APPENDIX: TRIPLE-DIPOLE ENERGY OF A MOLECULAR CRYSTAL AND ITS FCC LATTICE SUM

1. Premises and conventions

Each molecule is an isotropic harmonic oscillator fixed at a lattice point: a charge q of mass m, bound with angular frequency ω₀, is displaced by u from a fixed opposite charge. The molecules do not overlap. They interact as point dipoles through the instantaneous Coulomb field. Gaussian units are used, so the polarizability α is a volume. The SI polarizability is 4πε₀α.

A static field F displaces the charge by u = qF/(mω₀²). The induced dipole is qu = αF, hence

α = q²/(mω₀²).   (1)

For molecules i and j at distance r along the unit vector n, the dipole interaction is q² uᵢ·Uᵢⱼuⱼ, with the 3 × 3 matrix

Uᵢⱼ = (1 − 3nnᵀ)/r³,  Uᵢᵢ = 0.   (2)

Energies are measured from those of the isolated molecules.

2. Expansion of the zero-point energy

By (1), q² = αmω₀². The potential energy of N molecules is therefore

Φ = ½ mω₀² Σᵢⱼ uᵢ·(δᵢⱼ + αUᵢⱼ)uⱼ.   (3)

Let U be the symmetric 3N × 3N matrix with blocks Uᵢⱼ, and let λₛ be its eigenvalues. An orthogonal change of coordinates diagonalises Φ and leaves the kinetic energy a sum of squares. The normal frequencies are ωₛ = ω₀(1 + αλₛ)^(1/2), where stability requires 1 + αλₛ > 0. The ground state has energy ½ħωₛ per mode, so the interaction energy is

E = ½ħω₀ Σₛ [(1 + αλₛ)^(1/2) − 1].   (4)

For α|λₛ| < 1 the square root can be expanded as 1 + x/2 − x²/8 + x³/16 − …, with x = αλₛ. Since Σₛ λₛᵖ = Tr Uᵖ,

E = ½ħω₀ [(α/2) Tr U − (α²/8) Tr U² + (α³/16) Tr U³ − …].   (5)

The coupling is proportional to U. A power series has unique coefficients, so the successive terms of (5) are the first-, second- and third-order energies of perturbation theory for this model.

First order. The diagonal blocks of U vanish, so Tr U = 0.

Second order. Since (nnᵀ)² = nnᵀ,

Uᵢⱼ² = (1 + 3nnᵀ)/r⁶,  Tr Uᵢⱼ² = 6/r⁶.   (6)

Each pair enters Tr U² twice, as ij and as ji. Its energy is −½ħω₀(α²/8)(12/r⁶), which is the London energy

E₂ = −C₆/r⁶,  C₆ = (3/4)ħω₀α².   (7)

Third order. Tr U³ is the sum of Tr(UᵢⱼUⱼₖUₖᵢ) over i, j and k. A term survives if i ≠ j, j ≠ k and k ≠ i, so the three molecules are distinct. Each trio appears in 3! = 6 orders. The six traces are equal, because a trace is unchanged by cyclic permutation and by transposition, and the blocks are symmetric. The third-order energy is thus a sum over trios, each contributing

E₃ = ½ħω₀(α³/16) · 6 Tr(U₁₂U₂₃U₃₁) = (3/16)ħω₀α³ Tr(U₁₂U₂₃U₃₁).   (8)

3. Reduction to the angles of the triangle

Let a, b and c be unit vectors along the sides 1→2, 2→3 and 3→1. Multiplying out the three factors gives

Tr[(1 − 3aaᵀ)(1 − 3bbᵀ)(1 − 3ccᵀ)]
= 3 − 9 + 9[(a·b)² + (b·c)² + (c·a)²] − 27(a·b)(b·c)(c·a).   (9)

The interior angle θ₂ at molecule 2 lies between −a and b, so cos θ₂ = −a·b. In the same way cos θ₃ = −b·c and cos θ₁ = −c·a. With C = cos θ₁ cos θ₂ cos θ₃, the product of the three scalar products is −C.

The sides lie in one plane, so the determinant of the scalar products of a, b and c vanishes:

1 + 2(a·b)(b·c)(c·a) − (a·b)² − (b·c)² − (c·a)² = 0.   (10)

The sum of squares is therefore 1 − 2C. Inserting this in (9) gives −6 + 9(1 − 2C) + 27C = 3(1 + 3C), so

Tr(U₁₂U₂₃U₃₁) = 3(1 + 3 cos θ₁ cos θ₂ cos θ₃)/(r₁₂r₂₃r₃₁)³.   (11)

With (8) this gives the Axilrod-Teller-Muto energy

E₃ = ν(1 + 3 cos θ₁ cos θ₂ cos θ₃)/(r₁₂r₂₃r₃₁)³,   (12)

ν = (9/16)ħω₀α³ = (3/4)αC₆.   (13)

For an equilateral triangle C = 1/8, and the angular factor is 11/8: the energy is positive. For three molecules in a line C = −1, and the factor is −2: the energy is negative. The sign for a crystal therefore follows from the sum over all triangles.

4. The lattice sum

Let r₀ be the nearest-neighbour distance of an fcc crystal, and measure lengths in r₀ in this section. Place one molecule at the origin 0. Each trio is shared by three molecules, and an unrestricted double sum over the other two members counts it twice. The energy per molecule is

E₃/N = Sν/r₀⁹,  S = (1/6) Σⱼ g(rⱼ),   (14)

g(rⱼ) = Σₖ (1 + 3C₀ⱼₖ)/(rⱼrⱼₖrₖ)³,   (15)

where 0, j and k are distinct.

The double sum converges absolutely. Each cosine lies between −1 and 1, so |1 + 3C| is at most 4. For large rⱼ = R, the sum over k of 1/(rₖrⱼₖ)³ is bounded by a constant times (ln R)/R³. The logarithm comes from sites near 0 and near j. With the remaining factor 1/R³, the outer terms are bounded by a constant times (ln R)/R⁶, which is summable in three dimensions.

Distant neighbours j. By (11), g can be written as

g(R) = (1/3) Tr[U(R)W(R)],  W(R) = Σₖ U(R − rₖ)U(rₖ).   (16)

Close to the origin U(R − rₖ) is nearly constant. The sum of U(rₖ) over a ball of sites about 0 vanishes, because a traceless matrix with cubic symmetry is zero. The same holds near R. Elsewhere the summand varies slowly from site to site. To leading order for large R, W is therefore the site density ρ times the convolution integral of U with itself, with small balls around both singular points left out.

This integral follows from a Fourier transform. As a distribution, −∇∇(1/r) equals U with a small ball left out, plus (4π/3)δ(r) times the unit matrix; its trace is then 4πδ(r), as Poisson's equation requires. The transform of 1/r is 4π/k². With e = k/|k|, the transform of U is

Û = 4πeeᵀ − 4π/3.   (17)

Squaring and using (eeᵀ)² = eeᵀ gives

Û² = (4π/3)Û + 32π²/9.   (18)

The constant transforms back to a delta function at R = 0. For R ≠ 0, therefore, W(R) = (4πρ/3)U(R) to leading order. With (6) and the fcc density ρ = √2,

g(R) → (8πρ/3)/R⁶ = (8π√2/3)/R⁶.   (19)

Near neighbours j. For the first six shells, g is summed directly over sites with rₖ² ≤ 18. For more distant k, the leading part of the summand is (1/3)Tr[U(rⱼ)U(rₖ)²]. Over a complete shell of sites U(rₖ)² adds up to a multiple of the unit matrix, and the trace with the traceless U(rⱼ) is zero. The next term in rⱼ/rₖ is odd in rₖ and cancels between rₖ and −rₖ. The omitted part thus begins two powers of 1/rₖ beyond the leading term. The results are:

r² = 1, 12 sites: g = 6.82
r² = 2, 6 sites: g = 2.06
r² = 3, 24 sites: g = 0.503
r² = 4, 12 sites: g = 0.0810
r² = 5, 24 sites: g = 0.110
r² = 6, 8 sites: g = 0.0598

All further shells are represented by (19). Their total needs the pair sum

L₆ = Σⱼ 1/rⱼ⁶ ≈ 14.45,   (20)

which is evaluated over sites with r² ≤ 18 and completed by the integral of 4πρ/r⁴ from r² = 37/2 to infinity. If Q is the part of L₆ due to the first six shells and zₛ is the number of sites in shell s,

S ≈ (1/6)[Σₛ zₛgₛ + (8π√2/3)(L₆ − Q)] ≈ 19.2.   (21)

Using (19) already from the fifth shell onwards changes S by less than 1 percent. The sum is positive, so the triple-dipole energy reduces the cohesion of the fcc crystal.

The plot below compares the directly summed g of the first six fcc shells with the large-distance form (19), with lengths measured in r₀. The first and fourth shells lie clearly below the curve and the second lies above it, while the third, fifth and sixth lie only slightly above it.

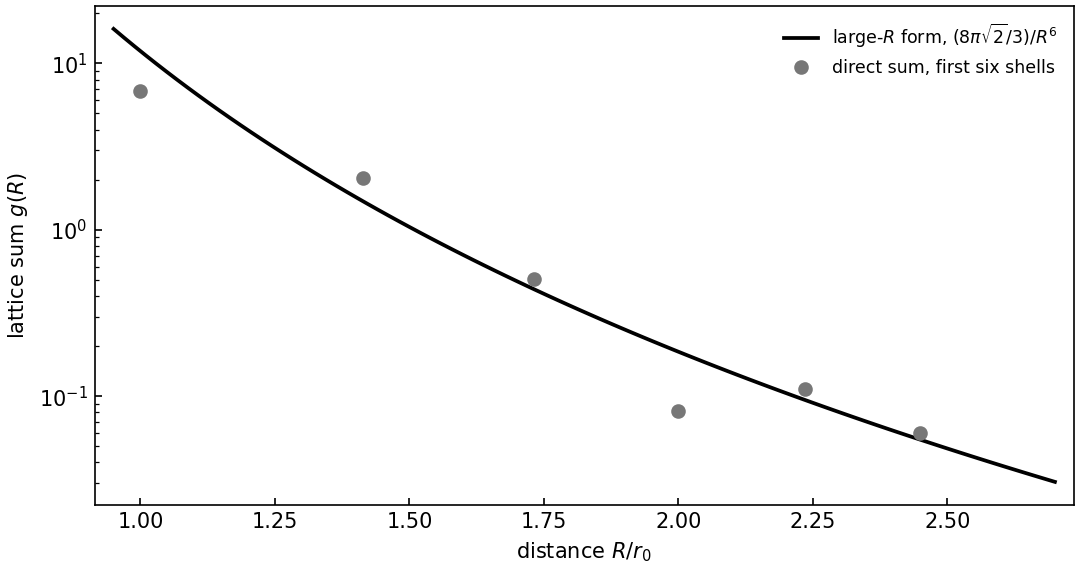

5. Volume dependence and pressure

Let v be the volume per molecule. In the fcc crystal v = r₀³/√2, hence r₀⁹ = (√2 v)³. Let ε₃ = E₃/N denote the energy per molecule. Then

ε₃ = Sν/(√2 v)³.   (22)

Let the crystal be compressed uniformly at zero temperature, with its centres static and with α and ω₀ unchanged. The contribution to the pressure is

P₃ = −dε₃/dv = 3ε₃/v,   (23)

and P₃ is positive. Since P₃ varies as v⁻⁴, its contribution to the bulk modulus is

B₃ = −v dP₃/dv = 4P₃.   (24)

The London energy per molecule is ε₂ = −C₆L₆/(2r₀⁶), where the factor 1/2 removes double counting of pairs. It varies as v⁻², so its pressure is P₂ = 2ε₂/v. With (13), the ratio of the two energies is

ε₃/|ε₂| = (3S/(2L₆)) α/r₀³.   (25)

This ratio grows as 1/v on compression. The ratio of pressures, P₃/|P₂|, is larger by the factor 3/2.

6. Illustration: a model of solid H₂ under compression

The model crystal has isotropic H₂ oscillators on an fcc lattice. Its assumed parameters are α = 0.8 Å³ and ħω₀ = 15 eV. The assumed nearest-neighbour distance is 3.8 Å before compression and 3.4 Å after it. The volume per molecule falls from 38.8 to 27.8 Å³.

Equations (7) and (13) give

C₆ = 7.20 eV Å⁶,  ν = 4.32 eV Å⁹.

Before compression, (14) and (23) give

ε₃ = 0.502 meV,  P₃ = 6.22 MPa.

After compression they give

ε₃ = 1.37 meV,  P₃ = 23.6 MPa.

The triple-dipole energy has grown by the factor 2.72, and its pressure by the factor 3.80. In the compressed state the London terms are ε₂ = −33.7 meV and P₂ = −388 MPa. The triple-dipole energy offsets 4.05 percent of the London energy, and the triple-dipole pressure offsets 6.08 percent of the London pressure. These values belong to the model with the assumed parameters.